# Blade test of a (001) silicon pair: response of the crack length to direction and constraint

## Question

Two (001) silicon wafers, each of thickness $h$ = 0.775 mm, are bonded with their crystal axes aligned. A blade of thickness $t$ = 0.1 mm opens the pair along [110], and I take $L_0$ = 20 mm as an illustrative reading of the crack length. I then change one condition at a time while the bond energy stays fixed. Which way does the crack length move, by how much, and what error do I make if I evaluate the new length with the old stiffness?

## Premises

I put $x$ along the crack advance, $y$ along the straight crack front and $z$ along [001]. The angle $\theta$ runs from [100] to $x$, towards [010]. I use Voigt notation with engineering shear strains $\gamma$.

- Each detached arm is a linear-elastic Kirchhoff plate with $\sigma_{zz}=0$ and small slopes, clamped at the front.
- The blade touches without friction at a distance $L\gg h$ from the front and applies equal and opposite forces $P$ per unit width.
- The bending is cylindrical: the deflection depends on $x$ alone, so $\varepsilon_{yy}=\gamma_{xy}=0$.
- The crack rests where the energy release rate $G$ equals $G_c$, the energy needed to separate unit bonded area. I take $G_c$ as independent of direction and of the mix of opening and shear at the front.

## From stiffness to crack length

I define the bending modulus by $\sigma_{xx}=M\varepsilon_{xx}$. Arm $i$ then has rigidity $D_i=M_ih_i^3/12$. At distance $\xi$ from the blade the moment is $P\xi$, so the stored energy per unit width is

$$U=\int_0^L\frac{P^2\xi^2}{2D_e}\,d\xi=\frac{P^2L^3}{6D_e},\qquad \frac1{D_e}=\frac1{D_1}+\frac1{D_2}.$$

Setting $U=Pt/2$ gives $P=3D_et/L^3$ and $U=3D_et^2/(2L^3)$. The stationary blade does no work as the crack advances, hence

$$G=-\left(\frac{\partial U}{\partial L}\right)_t=\frac{9D_et^2}{2L^4},\qquad G=\frac{3Mh^3t^2}{16L^4}\ \text{ for equal arms}.\tag{1}$$

At a given crack length the inferred $G$ is proportional to $M$. If a change multiplies $D_e$ by $r$ at fixed $G_c$, then

$$\frac{L}{L_0}=r^{1/4},\qquad \frac{G_{\rm app}}{G_c}=\frac1r,\tag{2}$$

where $G_{\rm app}$ is the value inferred from the new length with the old stiffness. To first order, $\Delta L/L_0=(r-1)/4$.

## The modulus

The cubic compliances are

$$S_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad S_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad S_{44}=\frac1{C_{44}}.$$

With $S_a=S_{11}-S_{12}-S_{44}/2$, rotation about [001] gives

$$S'_{11}=S'_{22}=S_{11}-\tfrac12S_a\sin^22\theta,\quad S'_{12}=S_{12}+\tfrac12S_a\sin^22\theta,\quad S'_{16}=-S'_{26}=-\tfrac12S_a\sin4\theta.$$

I define $E_{\rm dir}=1/S'_{11}$ and $\nu_{\rm dir}=-S'_{12}/S'_{11}$. Along ⟨100⟩ and ⟨110⟩ the shear couplings vanish, so $\gamma_{xy}=0$ implies $\sigma_{xy}=0$. The condition $\varepsilon_{yy}=0$ then requires $\sigma_{yy}=\nu_{\rm dir}\sigma_{xx}$, and

$$M=\frac{E_{\rm dir}}{1-\nu_{\rm dir}^2}.\tag{3}$$

For general $\theta$ I use the energy. A strain $\varepsilon$ along $x$ has the crystal components $\varepsilon_{11}+\varepsilon_{22}=\varepsilon$, $\varepsilon_{11}-\varepsilon_{22}=\varepsilon\cos2\theta$ and $\gamma_{12}=\varepsilon\sin2\theta$, while $\sigma_{zz}=0$ gives $\varepsilon_{33}=-C_{12}\varepsilon/C_{11}$. Equating the energy density to $M\varepsilon^2/2$ yields

$$M(\theta)=B+C_s\cos^22\theta+C_{44}\sin^22\theta,\tag{4}$$

$$B=\frac{C_{11}+C_{12}}2-\frac{C_{12}^2}{C_{11}},\qquad C_s=\frac{C_{11}-C_{12}}2.$$

The area change costs $B$ in every direction. The shear part meets $C_s$ along ⟨100⟩ and $C_{44}$ along ⟨110⟩.

I use the compiled silicon values (Oses 2018) $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. They give $B$ = 90.11 GPa and $C_s$ = 50.85 GPa. Equations (3) and (4) agree in both directions:

| Direction | $E_{\rm dir}$ (GPa) | $\nu_{\rm dir}$ | $M$ (GPa) |
|---|---|---|---|
| ⟨100⟩ | 130.0 | 0.279 | 141.0 |
| ⟨110⟩ | 169.0 | 0.0625 | 169.6 |

With $M_{110}$, equation (1) turns my reading into $G_c$ = 0.925 J/m².

## Six changes

### 1. I open the pair along ⟨100⟩

*Reasoning.* The shear modulus drops from $C_{44}$ to $C_s$, a loss of the fraction $k=(C_{44}-C_s)/M_{110}$ = 0.169 of the bending modulus. Softer arms release less energy at a given length, so the crack stops earlier. I expect a shortening near $k/4$, or 4.2 %.

*Calculation.* With $r=M_{100}/M_{110}=1-k$, the crack shortens by 4.52 %.

### 2. I miss [110] by an angle $\varphi$ = 5°

*Reasoning.* The plane containing [110] and [001] is a mirror plane, so the effect is even in $\varphi$. Either sense of rotation transfers shear to the softer $C_s$. I expect a shortening of second order, $k\varphi^2$ with $\varphi$ in radians, or 0.13 %.

*Calculation.* Equation (4) gives $r=1-k\sin^22\varphi$, and the crack shortens by 0.128 %. Here $S'_{16}\ne0$, so cylindrical bending requires a shear stress that (3) omits. The modulus falls by 0.864 GPa, whereas (3) would predict a fall of 1.33 GPa.

### 3. I turn one wafer by 45° before bonding

*Reasoning.* One arm now bends along ⟨100⟩ and the other along ⟨110⟩. Their compliances add, so $1/D_e$ gains half of what it gained in change 1. I expect half that error in $G_{\rm app}$ and about half that shortening.

*Calculation.* With $r=2M_{100}/(M_{100}+M_{110})$, the crack shortens by 2.39 %.

### 4. I let the arms curl across their width

*Reasoning.* I replace the cylindrical constraint by $\sigma_{yy}=\sigma_{xy}=0$, my model for a narrow strip with free sides. Releasing a constraint lowers the energy at a given $\varepsilon_{xx}$, so the crack shortens. The modulus becomes $E_{\rm dir}$, and I expect a shortening near $\nu_{110}^2/4$, or 0.098 %.

*Calculation.* With $r=1-\nu_{110}^2$, the modulus falls by 0.390 % and the crack shortens by 0.0977 %. Along ⟨100⟩, where the Poisson ratio is larger, the same release lowers the modulus by 7.76 %.

Turning one wafer by $\varphi$ from [110] shortens the crack about half as much as turning both, and turning both with free sides shortens it most, as the plot shows at fixed $h$, $t$ and $G_c$ = 0.925 J/m². All three curves are flat at [110], where freeing the sides costs only 0.020 mm. At $\varphi$ = 45°, along ⟨100⟩, the crack length has fallen from 20 mm to 19.52 mm with one wafer turned, 19.10 mm with both turned, and 18.71 mm if the sides are also free.

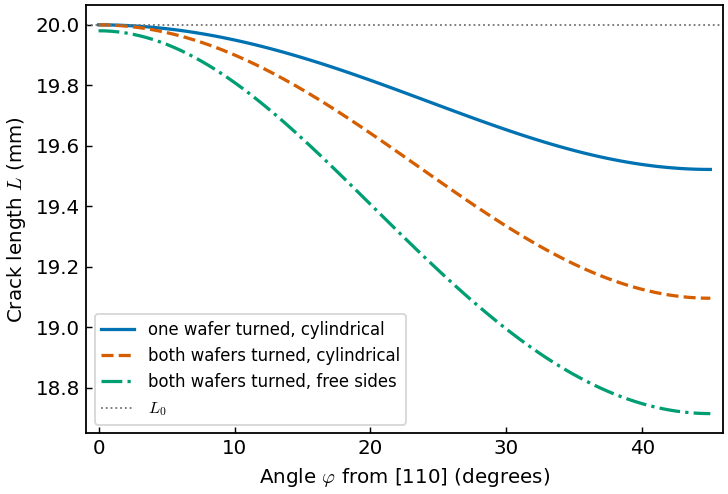

### 5. I thin one wafer to $h/2$

*Reasoning.* That arm becomes eight times as compliant, so the summed compliance rises from 2 units to 9. Since $2/9$ lies a little above $(2/3)^4$, the crack should shorten by a little less than a third.

*Calculation.* With $r=2/9$, the crack shortens by 31.3 %. The thin arm stores 8/9 of the energy, so its orientation carries eight times the weight of the other's. Turning it by 45° raises $1/D_e$ by a further 18.1 %, against 2.26 % for turning the thick wafer.

### 6. I raise one elastic constant

*Reasoning.* I take a model crystal in which either $C_{44}$ or $C_{12}$ exceeds the silicon value by an assumed 10 %. From $M_{110}=B+C_{44}$,

$$\frac{\partial M_{110}}{\partial C_{44}}=1,\qquad \frac{\partial M_{110}}{\partial C_{12}}=\frac12-\frac{2C_{12}}{C_{11}}.$$

Raising $C_{44}$ lengthens the crack, by 1.2 % to first order. Raising $C_{12}$ stiffens the area change but also increases the relaxation through the thickness. The relaxation wins because $C_{12}/C_{11}$ = 0.386 exceeds 1/4, so I expect a shortening of 0.26 %.

*Calculation.* Recomputing (4) for the model crystal gives a lengthening of 1.15 % for $C_{44}$ and a shortening of 0.294 % for $C_{12}$.

## Answer

Equation (2) converts each stiffness ratio into a crack length and an error in the inferred bond energy.

| Change | $r$ | $L$ (mm) | $G_{\rm app}/G_c-1$ (%) |
|---|---|---|---|
| 1. Opened along ⟨100⟩ | 0.8310 | 19.10 | 20.3 |
| 2. Misaligned by 5° | 0.9949 | 19.97 | 0.512 |
| 3. One wafer turned by 45° | 0.9077 | 19.52 | 10.2 |
| 4. Free sides | 0.9961 | 19.98 | 0.392 |
| 5. One wafer at $h/2$ | 0.2222 | 13.73 | 350 |
| 6. Model crystal, $C_{44}$ raised | 1.0469 | 20.23 | −4.48 |
| 6. Model crystal, $C_{12}$ raised | 0.9883 | 19.94 | 1.18 |

Every change that softens the arms shortens the crack and makes the bond appear stronger. Opened along ⟨100⟩ and evaluated with the ⟨110⟩ modulus, my pair would appear to have a bond energy of 1.11 J/m². Evaluated with $M_{100}$ from (3), the same crack returns 0.925 J/m².